\section*{First-order wire-resistance error in crossbar multiplication}

\subsection*{Statement}

A crossbar has $M$ rows and $N$ columns. Every row is driven at one end by the same voltage $V>0$, and every column is grounded at one end. Each crossing holds an ohmic cell of conductance $G$, and each wire segment has resistance $r$. Without wire resistance, a column delivers the current $MGV$. Let $\delta$ be the fraction of this current that is missing from the column farthest from the drivers. To first order in $rG$,
\begin{equation}
\delta_1=rG\left[\frac{N(N+1)}{2}+\frac{(M+1)(2M+1)}{6}\right].
\label{eq:result}
\end{equation}
With
\begin{equation}
S=\frac{N(N+1)+M(M+1)}{2},\qquad rG\,S\le\frac12 ,
\label{eq:S}
\end{equation}
the full loss obeys
\begin{equation}
(1-rG\,S)\,\delta_1\le\delta\le\delta_1 .
\label{eq:bounds}
\end{equation}
For a square array and a fixed tolerated loss $\varepsilon$, the largest size admitted by $\delta_1\le\varepsilon$ approaches $\sqrt{6\varepsilon/(5rG)}$ as $rG\to0$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Columns are numbered $j=1,\dots,N$ from the driven end of the rows. Rows are numbered $i=1,\dots,M$ towards the grounded end of the columns, so row $M$ lies next to ground.
\item One segment $r$ joins neighbouring crossings along a row or a column. One further segment joins each driver to column 1, and one joins row $M$ to ground in each column. The far ends of all wires are open.
\item Drivers and ground have no internal resistance. The currents are steady, and the wires conduct to one another through the cells alone.
\end{enumerate}

Write $g=rG$, and let $I_{ij}=GV\,u_{ij}$ be the current through cell $(i,j)$ from row to column. Thus $u_{ij}$ is the cell voltage divided by $V$, and
\begin{equation}
\delta=1-\frac{1}{MGV}\sum_{i=1}^{M}I_{iN}
=\frac1M\sum_{i=1}^{M}(1-u_{iN}).
\label{eq:delta}
\end{equation}

\subsection*{Proof}

\paragraph{Step 1: the circuit equations.}
By Kirchhoff's current law, segment $k$ of row $i$, which ends at column $k$, carries the currents of all cells from column $k$ to column $N$. Adding the voltage drops of segments $1$ to $j$ gives the row potential
\begin{equation}
a_{ij}=V-r\sum_{k=1}^{j}\sum_{q=k}^{N}I_{iq}.
\label{eq:row}
\end{equation}
The segment of column $j$ on the ground side of row $k$ carries the currents of cells $1$ to $k$. Adding the drops between row $i$ and ground gives the column potential
\begin{equation}
b_{ij}=r\sum_{k=i}^{M}\sum_{p=1}^{k}I_{pj}.
\label{eq:column}
\end{equation}
Ohm's law for the cell, $I_{ij}=G(a_{ij}-b_{ij})$, divided by $GV$, becomes
\begin{equation}
u=\mathbf 1-gTu,
\label{eq:linear}
\end{equation}
where $\mathbf 1$ has every entry equal to 1 and
\begin{equation}
(Tx)_{ij}=\sum_{k=1}^{j}\sum_{q=k}^{N}x_{iq}
+\sum_{k=i}^{M}\sum_{p=1}^{k}x_{pj}.
\label{eq:T}
\end{equation}
All coefficients in $T$ are nonnegative. Hence $x\le y$ in every entry implies $Tx\le Ty$ in every entry.

\paragraph{Step 2: the drops produced by undiminished currents.}
Setting $x=\mathbf 1$ in (\ref{eq:T}) gives
\begin{equation}
(T\mathbf 1)_{ij}=\sum_{k=1}^{j}(N-k+1)+\sum_{k=i}^{M}k
=\frac{j(2N+1-j)}{2}+\frac{M(M+1)-i(i-1)}{2}.
\label{eq:T1}
\end{equation}
The first part grows with $j$, because its increment from $j-1$ to $j$ is $N-j+1>0$. The second part does not increase with $i$. The largest entry is therefore at $j=N$, $i=1$, and equals $S$ of (\ref{eq:S}).

\paragraph{Step 3: bounds on the cell voltages.}
Let $\|x\|$ be the largest absolute entry of $x$. Since the coefficients of $T$ are nonnegative, $\|Tx\|\le S\|x\|$. Assume $gS\le 1/2$. A solution of $x=-gTx$ then satisfies $\|x\|\le\frac12\|x\|$, so $x=0$, and the finite linear system (\ref{eq:linear}) has one solution. Put $d=\mathbf 1-u$. Equation (\ref{eq:linear}) reads $d=gT\mathbf 1-gTd$, so
\begin{equation}
\|d\|\le gS+gS\|d\|,\qquad
\|d\|\le\frac{gS}{1-gS}\le1 .
\label{eq:dbound}
\end{equation}
Hence $u\ge0$ in every entry. Then $Tu\ge0$, and (\ref{eq:linear}) gives $u\le\mathbf 1$.

From $u\le\mathbf 1$ follows $Tu\le T\mathbf 1$, which gives the upper bound $d=gTu\le gT\mathbf 1$. For the lower bound, apply $T$ to (\ref{eq:linear}):
\begin{equation}
Tu=T\mathbf 1-gT(Tu)\ge T\mathbf 1-gT(T\mathbf 1)
\ge(1-gS)\,T\mathbf 1 .
\label{eq:lower}
\end{equation}
The last inequality uses $T\mathbf 1\le S\mathbf 1$. Together, in every entry,
\begin{equation}
(1-gS)\,gT\mathbf 1\le\mathbf 1-u\le gT\mathbf 1 .
\label{eq:entry}
\end{equation}
At fixed $M$ and $N$, the two sides differ by terms of order $g^2$. The first-order part of $\mathbf 1-u$ is thus $gT\mathbf 1$.

\paragraph{Step 4: the loss of the farthest column.}
Average (\ref{eq:entry}) over the cells of column $N$, as (\ref{eq:delta}) requires. The row part of (\ref{eq:T1}) is $N(N+1)/2$ for each of these cells. In the column part, a given $k$ appears for $i=1,\dots,k$, hence $k$ times:
\begin{equation}
\frac1M\sum_{i=1}^{M}\sum_{k=i}^{M}k
=\frac1M\sum_{k=1}^{M}k^2
=\frac{(M+1)(2M+1)}{6}.
\label{eq:average}
\end{equation}
The average of $gT\mathbf 1$ is therefore $\delta_1$ of (\ref{eq:result}), and the averaged inequality is (\ref{eq:bounds}). The column part is the same for every column, while the row part grows with $j$. Column $N$ thus has the largest first-order loss.

The fraction of current lost in the farthest column is plotted against $rG$ for a small array with $M=3$ and $N=4$, up to the limit $rG\,S=1/2$. The full loss $\delta$, solved from the circuit equations, runs between the two bounds of (\ref{eq:bounds}). All three curves merge as $rG\to0$, and $\delta$ falls increasingly below the first-order line as $rG$ grows.

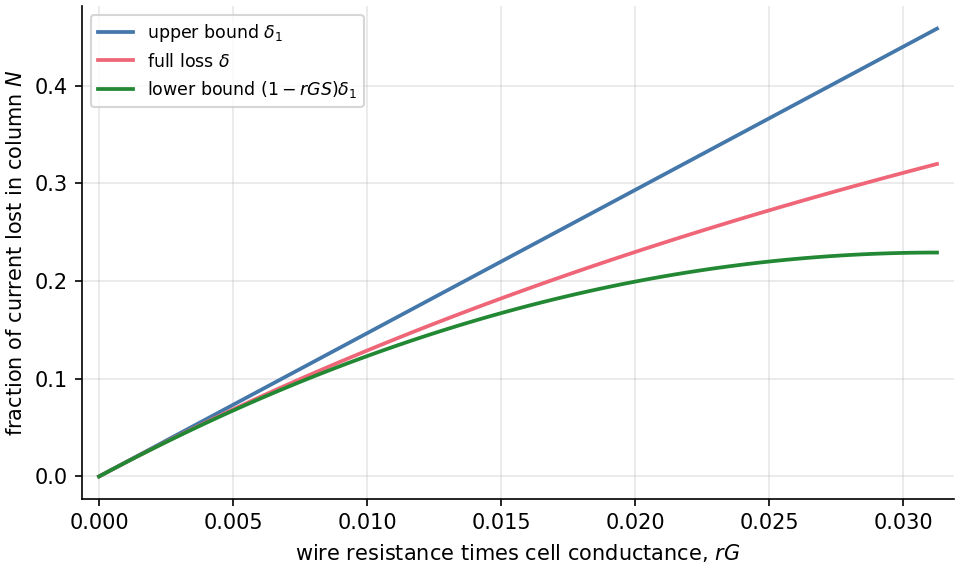

\paragraph{Step 5: the tolerable square size.}
For $M=N$, equation (\ref{eq:result}) becomes
\begin{equation}
\delta_1=\frac{g(N+1)(5N+1)}{6}.
\label{eq:square}
\end{equation}
Let $2g\le\varepsilon\le5/12$; the lower limit admits at least $N=1$. The condition $\delta_1\le\varepsilon$ is $5N^2+6N+1\le6\varepsilon/g$. Its positive root gives
\begin{equation}
N\le N_\varepsilon=\frac{\sqrt{4+30\varepsilon/g}-3}{5},
\label{eq:size}
\end{equation}
and the largest admitted integer is $\lfloor N_\varepsilon\rfloor$. For each admitted $N$,
\begin{equation}
gS=gN(N+1)=\frac{6N}{5N+1}\,\delta_1<\frac{6\varepsilon}{5}\le\frac12 ,
\label{eq:automatic}
\end{equation}
so (\ref{eq:bounds}) applies and the full loss also satisfies $\delta\le\varepsilon$. Multiplying (\ref{eq:size}) by $\sqrt g$ and letting $g\to0$ at fixed $\varepsilon$ gives
\begin{equation}
\sqrt{rG}\,N_\varepsilon\to\sqrt{\frac{6\varepsilon}{5}} .
\label{eq:scaling}
\end{equation}
Rounding down changes $N_\varepsilon$ by less than 1, and this change times $\sqrt g$ vanishes in the limit. The tolerable size therefore scales as $1/\sqrt{rG}$.

\subsection*{Numerical illustration}

Consider a model array of 256 by 256 Ge$_2$Sb$_2$Te$_5$ cells, each represented by an ohmic conductance of 1 $\mu$S, with wire segments of 0.5 $\Omega$. Equation (\ref{eq:result}) gives these contributions in the farthest column:

\begin{center}
\begin{tabular}{lr}
Contribution & Fraction of $MGV$ \\
\hline
Row wires & 1.64 \% \\
Column wires & 1.10 \% \\
First-order loss $\delta_1$ & 2.74 \% \\
\end{tabular}
\end{center}

Here $rG\,S$ is 3.29 \%, so condition (\ref{eq:S}) holds. By (\ref{eq:bounds}), the full loss of the model array lies between 2.65 \% and 2.74 \%. It exceeds a prescribed tolerance of 1 \%. For that tolerance and the same $r$ and $G$, equation (\ref{eq:size}) admits a square array of at most 154 rows and 154 columns.